# Can I use the time sensitivity of an O₂ plasma oxidation step for a pressure error?

## Question

I am modelling an atomic layer etch of silicon. An O₂ plasma oxidises the surface, and a second step strips all the oxide and leaves the silicon beneath. Each cycle thus starts from bare silicon, and the etch per cycle is proportional to the oxide thickness $x$. My assumptions are:

- O atoms are made at a rate $Gp$ per volume and lost pairwise at a rate $rn^2$, where $p$ is the O₂ pressure and $n$ the atom density. The two rates balance throughout the exposure.
- The atoms dissolve at the outer face of the oxide at a concentration $C=Hn$. They diffuse quasi-steadily through a planar film with diffusivity $D$ and react at the silicon with first-order rate constant $k$. A unit volume of oxide takes up $N$ atoms.
- $G$, $r$, $H$, $D$, $k$ and $N$ are independent of pressure and time.

This gives linear-parabolic growth, $x^2+Ax=Bt$. At my set point of 10 Pa and 2 s I assume $A$ = 0.6 nm and $B$ = 1 nm²/s as model values.

Suppose the pressure runs 10 % high. How much does the depth change, and what exposure time makes up for it? Pressure and time both set the dose, so can I use the sensitivity $s=\partial\ln x/\partial\ln t$ for both?

## Answer

No: in your model the sensitivity to pressure is $s/2$. The following attempt uses $s$ for both, and **its result is wrong**. All numbers below belong to the assumed model.

### The wrong attempt

**Line 1.** Let $C_i$ be the concentration at the silicon. The flux through the film equals the reaction rate, $J=D(C-C_i)/x=kC_i$, so $J=kDC/(D+kx)$. With $N\,dx/dt=J$,

$$\frac{dx}{dt}=\frac{B}{2x+A},\qquad A=\frac{2D}{k},\qquad B=\frac{2DC}{N}.$$

Integration from $x(0)=0$ gives

$$x^2+Ax=Bt,\qquad x=\frac{\sqrt{A^2+4Bt}-A}{2}.\tag{1}$$

At the set point $x$ = 1.146 nm.

**Line 2.** The time sensitivity is

$$s=\frac{t}{x}\frac{dx}{dt}=\frac{Bt}{x(2x+A)}=\frac{x+A}{2x+A},\tag{2}$$

which is 0.604 at the set point.

**Line 3.** By Henry's law, $C\propto p$. Hence $B\propto p$, and the thickness is a function of the dose $pt$.

**Line 4.** A pressure error then acts like a time error:

$$\frac{\delta x}{x}=s\,\frac{\delta p}{p}\qquad\text{(wrong)}.$$

The depth would rise by 6.04 %, and restoring $pt$ by cutting the time to 1.82 s would cancel the rise.

### The symptom

The attempt makes the oxide grow by a larger factor than its supply of oxidant does.

Compare two runs of equal duration with surface concentrations $C'>C$, so that $x'>x$. Dividing the two versions of $x(x+A)=Bt$ gives

$$\frac{x'}{x}=\frac{C'}{C}\,\frac{x+A}{x'+A}<\frac{C'}{C}.\tag{3}$$

Your atom balance, $Gp=rn^2$, says that the higher pressure raises $n$, and with it $C$, by 4.88 %. By (3) the depth must rise by less than that, yet the attempt gives 6.04 %.

Linearisation is not the cause. Putting $B\propto p$ straight into (1) gives 5.90 %, which still breaks the bound.

Nor is the choice of $A$ and $B$ the cause. For small changes, (3) and $C\propto\sqrt p$ limit the pressure sensitivity to at most $1/2$, whereas

$$s-\frac12=\frac{A}{2(2x+A)}>0$$

at every thickness.

### The faulty line

Line 3 is at fault. Henry's law relates a dissolved species to the *same species* in the gas. Here that species is the O atom, while $p$ is the pressure of O₂. The model gives

$$C=Hn=H\sqrt{\frac{Gp}{r}},$$

so the dissolved concentration is proportional to $\sqrt p$, and the thickness is a function of $t\sqrt p$.

Two runs at equal $pt$ separate the two claims. Line 3 predicts the same 1.15 nm when the pressure is doubled and the time halved. In the model this change divides $Bt$ by $\sqrt2$ and gives 0.926 nm.

Lines 1 and 2 stand, so (2) remains the sensitivity to time errors.

### The mended derivation

Take any growth law of the form

$$\frac{dx}{dt}=C(p)\,g(x),\qquad x(0)=0,$$

where $C$ is constant during the exposure and $g$ is positive and independent of pressure. Separating the variables gives

$$\Phi(x)\equiv\int_0^x\frac{dy}{g(y)}=C(p)\,t.$$

The dose that fixes the depth is therefore $Ct$. Taking the logarithmic differential of both sides,

$$\frac{dx}{g\,\Phi}=\frac{dt}{t}+\frac{dC}{C}.$$

To first order in the errors, this is

$$\boxed{\frac{\delta x}{x}=s\left(\frac{\delta t}{t}+\nu\,\frac{\delta p}{p}\right),\qquad s=\frac{g\,\Phi}{x},\qquad \nu=\frac{d\ln C}{d\ln p}.}\tag{4}$$

The growth law sets $s$, and the supply of oxidant sets $\nu$. The pressure sensitivity is $\nu s$. Line 3 amounts to putting $\nu=1$, while your model has $\nu=1/2$.

Equation (4) also covers direct logarithmic growth, with decay length $L$, and field-assisted growth in its high-field form, with characteristic length $x_1$. For both I assume a prefactor proportional to $C$ and a length independent of pressure. The table uses assumed values $L$ = 0.3 nm and $x_1$ = 10 nm, with each prefactor chosen to give the same 1.15 nm at the set point.

| Growth law | $g\propto$ | $\Phi\propto$ | $s$ | Value of $s$ | Value of $\nu s$ |
|---|---|---|---|---|---|
| Linear-parabolic | $1/(2x+A)$ | $x^2+Ax$ | $\dfrac{x+A}{2x+A}$ | 0.604 | 0.302 |
| Direct logarithmic | $e^{-x/L}$ | $L(e^{x/L}-1)$ | $\dfrac{L}{x}\left(1-e^{-x/L}\right)$ | 0.256 | 0.128 |
| Field-assisted | $e^{x_1/x}$ | $xE_2(z)$ | $e^zE_2(z)$ | 0.0946 | 0.0473 |

In the last row $z=x_1/x$, and $E_2(z)=\int_1^\infty e^{-zw}w^{-2}\,dw$ arises from the substitution $y=x/w$. Putting $w=1+v$ gives

$$s=\int_0^\infty\frac{e^{-zv}}{(1+v)^2}\,dv.$$

Since $e^{-2v}<(1+v)^{-2}<1$ for $v>0$,

$$\frac{x}{x_1+2x}<s<\frac{x}{x_1}.$$

Hence $s\approx x/x_1$ for $x\ll x_1$. At the set point the two bounds are 0.0932 and 0.115.

The number $s$ measures how nearly the step limits itself: it is 1 for growth at a constant rate and 0 for growth that has stopped. Linear-parabolic growth stays between 1 and $1/2$. Logarithmic growth approaches $L/x$ for $x\gg L$, and field-assisted growth has a small $s$ while the film is thin compared with $x_1$.

A pressure series yields $\nu s$, so it must be divided by $\nu$ before it is read as a measure of self-limitation. Taking your pressure sensitivity of 0.302 for $s$ would put it below $1/2$ and wrongly rule out the linear-parabolic law that produced it.

### The size of the error

For linear-parabolic growth at your set point, with the pressure 10 % high:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Pressure sensitivity | 0.604 | 0.302 |
| Depth change, first order | 6.04 % | 3.02 % |
| Depth change from (1) | 5.90 % | 2.91 % |
| Added oxide thickness from (1) | 0.0676 nm | 0.0334 nm |
| Compensating exposure time | 1.82 s | 1.91 s |

The relative changes apply to the etch per cycle too, because it is proportional to $x$.

To first order the attempt overstates the depth error by the factor $1/\nu=2$. For a depth tolerance of ±2.0 % at fixed time, it demands pressure control to ±3.31 %, where ±6.63 % suffices.

The wrong time correction leaves an error of its own. With $\delta t/t=-\delta p/p$, equation (4) gives

$$\frac{\delta x}{x}=s(\nu-1)\frac{\delta p}{p}=-\frac{s}{2}\,\frac{\delta p}{p},$$

which is the uncorrected first-order error with its sign reversed. From (1), an exposure of 1.82 s turns an oxide that was 2.91 % too thick into one that is 2.84 % too thin.

The relative change in depth from (1) is plotted against the pressure excess, for $A$ = 0.6 nm and set-point values $B$ = 1 nm²/s and $t$ = 2 s. At fixed time the wrong attempt lies above the bound (3), the rise in $C$ that the atom balance allows, while the mended result stays below it. Cutting the time to hold $pt$ fixed overcorrects, leaving the etch too shallow by nearly as much as it was too deep.

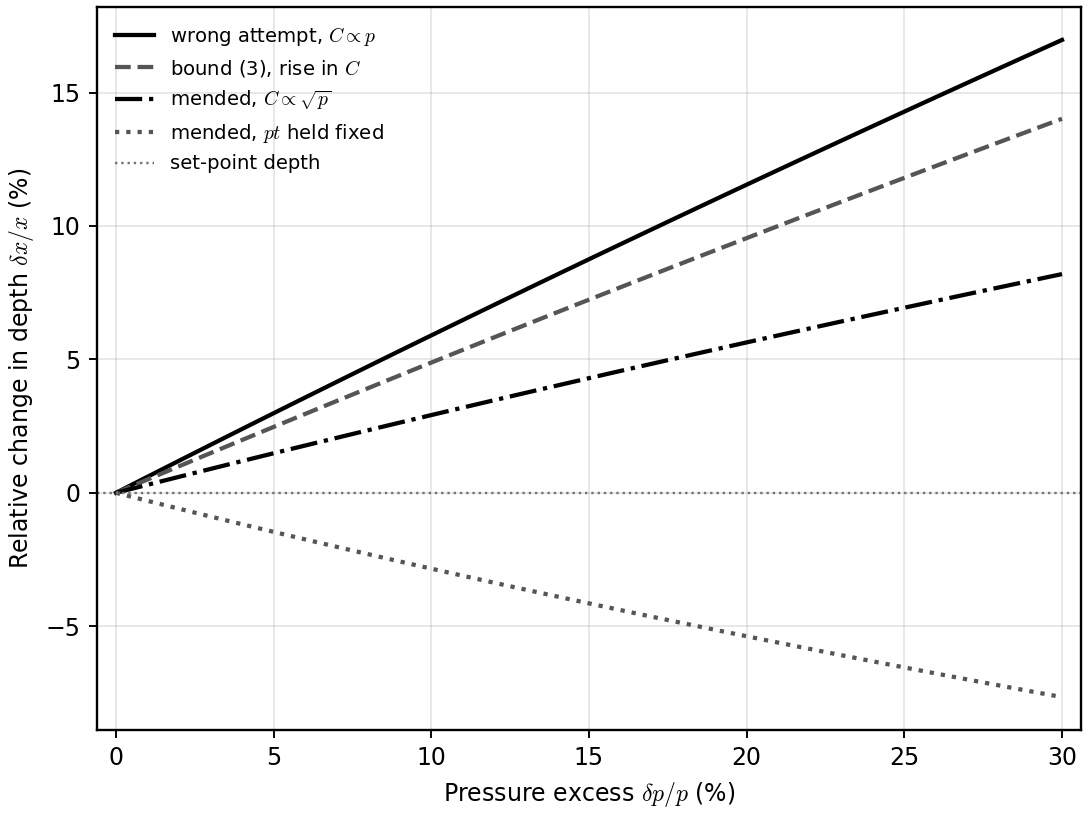

To restore the depth at the raised pressure $p'$, hold $Ct$ fixed. This requires $t'=t\sqrt{p/p'}$, an exposure of **1.91 s**.